## Steady error variance of a Kalman temperature estimator: comments in the margin

The lines in quotation blocks form the argument. The comment under each line supplies the steps that the line passes over.

> **Line 1.** The temperature deviation and the sensor reading obey
> $$\frac{dT}{dt}=-\frac{T}{\tau}+w,\qquad y=T+v .$$

**Where the first equation comes from.** Let the sensor region have heat capacity $C$, relaxation time $\tau$ and a known ambient temperature $T_a$. Its temperature $\Theta$ obeys $d\Theta/dt=-(\Theta-T_a)/\tau+(p+\delta p)/C$, where $p$ is the known power and $\delta p$ the unknown part. The predicted temperature $\Theta_p$ obeys the same equation without $\delta p$. Subtraction removes $T_a$ and $p$, and leaves Line 1 with $T=\Theta-\Theta_p$ and $w=\delta p/C$.

**What the noise symbols mean.** Both noises have zero mean, are uncorrelated with each other and with the initial $T$, and satisfy
$$E[w(t)w(t')]=Q\,\delta(t-t'),\qquad E[v(t)v(t')]=N\,\delta(t-t'),$$
with $\tau,Q,N>0$. The delta function carries the unit 1/s, so $Q$ is in K$^2$/s and $N$ in K$^2$ s. These are two-sided intensities: the Fourier transform of $N\delta(t-t')$ equals $N$ at positive and negative frequencies alike.

**What "optimal" means.** The estimate $\hat T(t)$ is a linear functional of the readings up to time $t$, and its mean-square error is to be as small as possible.

> **Line 2.** Let the estimator copy the model and correct itself with a constant gain $g$:
> $$\frac{d\hat T}{dt}=-\frac{\hat T}{\tau}+g\,(y-\hat T).$$

**The error equation.** Put $e=T-\hat T$. Since $y-\hat T=e+v$, subtracting Line 2 from Line 1 gives
$$\frac{de}{dt}=-u\,e+w-g v,\qquad u=g+\frac1\tau .$$
The sensor noise enters through the gain: a larger $g$ damps the error faster and also feeds in more noise. That this form of estimator loses nothing against other linear ones is proved at Line 5.

> **Line 3.** For $u>0$ the error variance settles at
> $$P(g)=\frac{Q+g^2N}{2\,(g+1/\tau)} .$$

**Where the factor 2 comes from.** The combined noise $w-gv$ is white with intensity $D=Q+g^2N$, because the cross terms vanish. The solution of the error equation is
$$e(t)=e(0)e^{-ut}+\int_0^t e^{-u(t-s)}\,[w(s)-g v(s)]\,ds .$$
The initial error is uncorrelated with the later noise. Squaring and averaging therefore gives two terms, and in the second the delta function reduces a double integral to a single one:
$$E[e(t)^2]=E[e(0)^2]\,e^{-2ut}+D\int_0^t e^{-2u(t-s)}ds
=E[e(0)^2]\,e^{-2ut}+\frac{D}{2u}\left(1-e^{-2ut}\right).$$
For $u>0$ the exponentials die out, which leaves $D/(2u)$. The 2 is the doubled decay rate of a squared quantity.

**The case without a sensor.** With $g=0$ and $\hat T=0$ the error is $T$ itself, so the stationary variance of $T$ is $Q\tau/2$.

> **Line 4.** The best gain and the least variance are
> $$g_*=\beta-\frac1\tau,\qquad P_*=N\left(\sqrt{\frac1{\tau^2}+\frac QN}-\frac1\tau\right),\qquad \beta=\sqrt{\frac1{\tau^2}+\frac QN}.$$

**A minimum without differentiation.** Insert $g=u-1/\tau$ in the numerator of Line 3:
$$Q+N\left(u-\frac1\tau\right)^2=N\left(u^2+\beta^2-\frac{2u}{\tau}\right).$$
Division by $2u$ and the identity $u^2+\beta^2=(u-\beta)^2+2u\beta$ give
$$P=N\left(\beta-\frac1\tau\right)+\frac{N(u-\beta)^2}{2u}.$$
For $u>0$ the last term is non-negative and vanishes at $u=\beta$ alone. This fixes $g_*$ and $P_*$ together, and shows that $g_*=P_*/N$.

**Link with the Riccati equation.** Setting $g=P/N$ in Line 3 and clearing the denominator gives
$$0=-\frac{2P}{\tau}+Q-\frac{P^2}{N}.$$
This is the steady scalar Riccati equation. Its roots are $N(-1/\tau\pm\beta)$. Their product is $-QN<0$, so one root is negative and cannot be a variance; the other is $P_*$.

> **Line 5.** No other linear estimator has a smaller steady error variance.

**The wider class.** Let the record reach back to the infinite past, and weight it with any real square-integrable function $h$:
$$\hat T(t)=\int_0^\infty h(s)\,y(t-s)\,ds .$$
A constant offset would add its own square to the error, since all means vanish, so none is included.

**The covariance needed.** For $s\ge0$, $T(t+s)$ equals $e^{-s/\tau}T(t)$ plus noise that arrives after $t$ and is uncorrelated with $T(t)$. With the stationary variance from Line 3,
$$R(s)=E[T(t+s)T(t)]=\frac{Q\tau}{2}\,e^{-|s|/\tau}.$$
The sensor noise is uncorrelated with $T$, so the error variance is
$$J[h]=R(0)-2\int_0^\infty hR\,ds+\int_0^\infty\!\!\int_0^\infty h(s)h(s')R(s-s')\,ds\,ds'+N\int_0^\infty h^2ds .$$

**The candidate.** Line 2 with $g=g_*$ reads $d\hat T/dt=-\beta\hat T+g_*y$. Its weight function is $h_*(s)=g_*e^{-\beta s}$, and hence $J[h_*]=P_*$.

**The condition it meets.** Write $h=h_*+d$. The terms linear in $d$ vanish if, for every $s\ge0$,
$$R(s)=\int_0^\infty h_*(s')R(s-s')\,ds'+N h_*(s).$$
To check this, split the integral at $s'=s$:
$$\int_0^s e^{-\beta s'}e^{-(s-s')/\tau}ds'=\frac{e^{-s/\tau}-e^{-\beta s}}{\beta-1/\tau},\qquad
\int_s^\infty e^{-\beta s'}e^{-(s'-s)/\tau}ds'=\frac{e^{-\beta s}}{\beta+1/\tau}.$$
Since $\beta^2-1/\tau^2=Q/N$, their sum is
$$\frac{e^{-s/\tau}}{\beta-1/\tau}-\frac{2N}{Q\tau}\,e^{-\beta s}.$$
Multiplication by $g_*Q\tau/2$, with $g_*=\beta-1/\tau$, turns this into $R(s)-N g_*e^{-\beta s}$. The condition holds.

**What remains.** The terms quadratic in $d$ give
$$J[h]=P_*+E\left[\left(\int_0^\infty d(s)\,T(t-s)\,ds\right)^2\right]+N\int_0^\infty d^2ds\;\ge\;P_* .$$
Equality requires $d=0$ almost everywhere. If $w$, $v$ and the initial $T$ are also jointly Gaussian, the conditional mean is linear in the record, and $P_*$ is then the minimum over nonlinear estimators too.

> **Line 6.** The Kalman estimator started at $t=0$ reaches this variance.

**Two bounds close on each other.** Let $T(0)$ have its stationary variance $Q\tau/2$, and let $P(t)$ be the least error variance that a linear estimator attains from the record between 0 and $t$. Such an estimator is a case of Line 5 with $h(s)=0$ for $s>t$, so $P(t)\ge P_*$. The constant-gain estimator with $g_*$ and $\hat T(0)=0$ uses the same record, so $P(t)$ cannot exceed its variance. By the formula under Line 3 with $u=\beta$,
$$P_*\le P(t)\le P_*+\left(\frac{Q\tau}{2}-P_*\right)e^{-2\beta t}.$$
Hence $P(t)\to P_*$.

> **Line 7.** For a very noisy sensor, $P_*\to Q\tau/2$.

**Why the limit is neither zero nor infinite.** In $N(\beta-1/\tau)$ a growing factor multiplies a vanishing difference. Multiply and divide by $\beta+1/\tau$ and use $\beta^2-1/\tau^2=Q/N$:
$$P_*=\frac{Q}{\beta+1/\tau}.$$
As $N\to\infty$ at fixed $Q$ and $\tau$, $\beta\to1/\tau$ and $P_*\to Q\tau/2$. The gain $P_*/N$ tends to zero, and the estimate falls back on the prediction.

**Two upper bounds.** Because $\beta>1/\tau$, the same form gives $P_*<Q\tau/2$ for every finite $N$. Because $\beta>\sqrt{Q/N}$, it also gives $P_*<\sqrt{QN}$.

> **Line 8.** Numbers for a bipolar sensor in a power-management chip.

**The model.** The base-emitter voltage at fixed current is taken as $V=V_p-bT+n$, where $V_p$ is the voltage at the predicted temperature, $b$ a constant slope and $n$ white voltage noise. The reading is $y=(V_p-V)/b=T-n/b$. All four parameters are assumed:

| Assumed parameter | Value |
|---|---|
| relaxation time $\tau$ | 10 ms |
| rms deviation without a sensor, $\sigma_0$ | 2 K |
| slope $b$ | 2 mV/K |
| one-sided voltage noise density $G$ | 0.01 mV$^2$/Hz |

**From the table to the intensities.** Line 3 without a sensor gives $\sigma_0^2=Q\tau/2$, so
$$Q=\frac{2\sigma_0^2}{\tau}.$$
A one-sided density puts the contributions of positive and negative frequencies together, so it is twice the two-sided intensity. Division by $b^2$ converts voltage to temperature:
$$N=\frac{G}{2b^2}.$$
The values are $Q=$ 800 K$^2$/s and $N=$ 0.00125 K$^2$ s.

**The result.** The error decay rate is $\beta=$ 806 s$^{-1}$ and the gain is $g_*=$ 706 s$^{-1}$. The steady error variance is
$P_*=$ 0.883 K$^2$, an rms error of **0.940 K**, against 2 K without the sensor. The bound $\sqrt{QN}$ is 1 K$^2$, and $P_*$ lies below it.

The two upper bounds of Line 7 are drawn here with $P_*$ against the noise density $G$, for fixed $\tau=$ 10 ms, $\sigma_0=$ 2 K and $b=$ 2 mV/K. For a quiet sensor $P_*$ runs close below $\sqrt{QN}$, and for a noisy one it levels off at $Q\tau/2=$ 4 K$^2$. The bounds cross at $G=$ 0.160 mV$^2$/Hz, and around this value $P_*$ bends from one to the other.

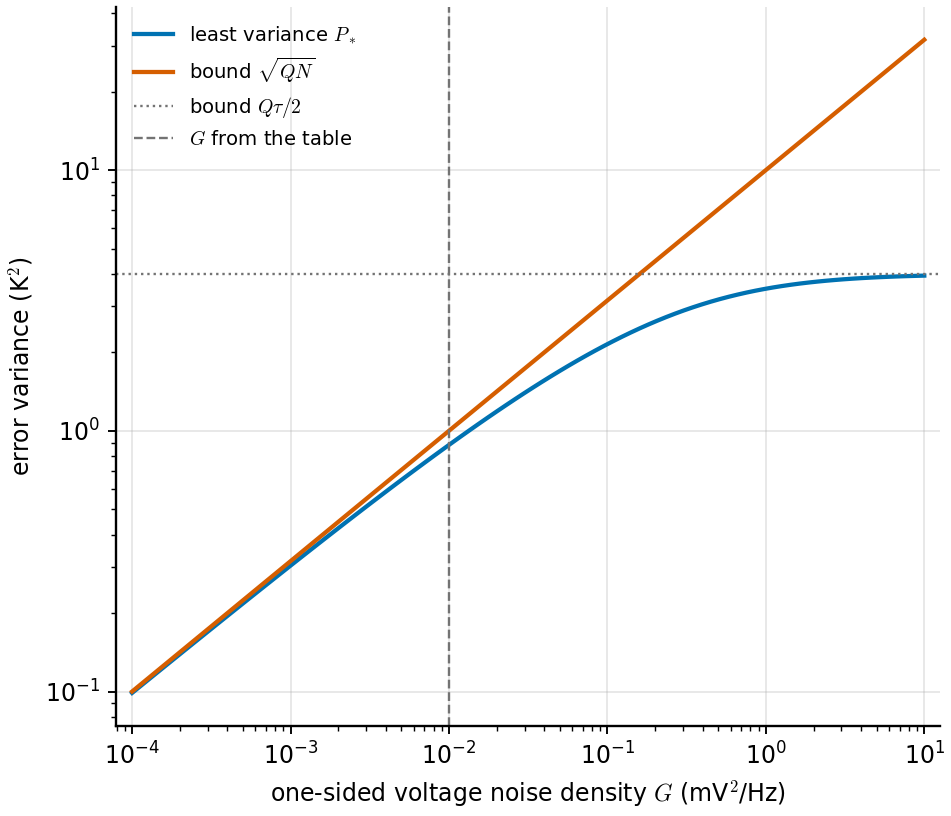

**The price of a missed convention.** Using $G/b^2$ for $N$, without the factor $1/2$, would give an rms error of 1.09 K for the same sensor, which is too large.